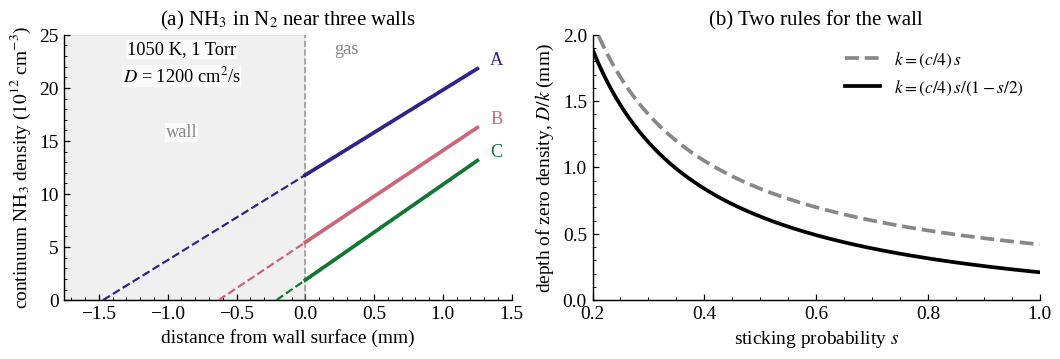

Measure the vertical distance between the two curves in panel (b), first at $s=0.4$, then at $s=1$. It is the same length, and it gives the mean free path $\lambda$ of the ammonia.

Both curves come from a continuum model of dilute NH$_3$ diffusing to a flat wall, with an assumed, rough diffusivity $D$. The wall takes up a flux $kn_w$, where $n_w$ is the bulk density profile extended to the surface. An isotropic gas of mean speed $c$ would strike the wall at the rate $n_wc/4$. A diffusing gas is tilted toward the wall, which adds half the net flux to the arrivals. The solid curve includes this excess:

$$\frac{D}{k}=\frac{4D}{c}\left(\frac1s-\frac12\right).$$

The dashed curve lacks the $-\tfrac12$, so the gap is $2D/c$ for every $s$. For isotropic scattering, $D=\lambda c/3$, and the gap becomes $2\lambda/3$. Multiply your reading by 1.5: $\lambda\approx0.3$ mm.

Now return to panel (a). The solid lines span only about four mean free paths. Within the first few, the true density departs from the bulk profile. The height at which line C meets the wall is therefore a boundary value for the diffusion equation, not the density a probe would find there.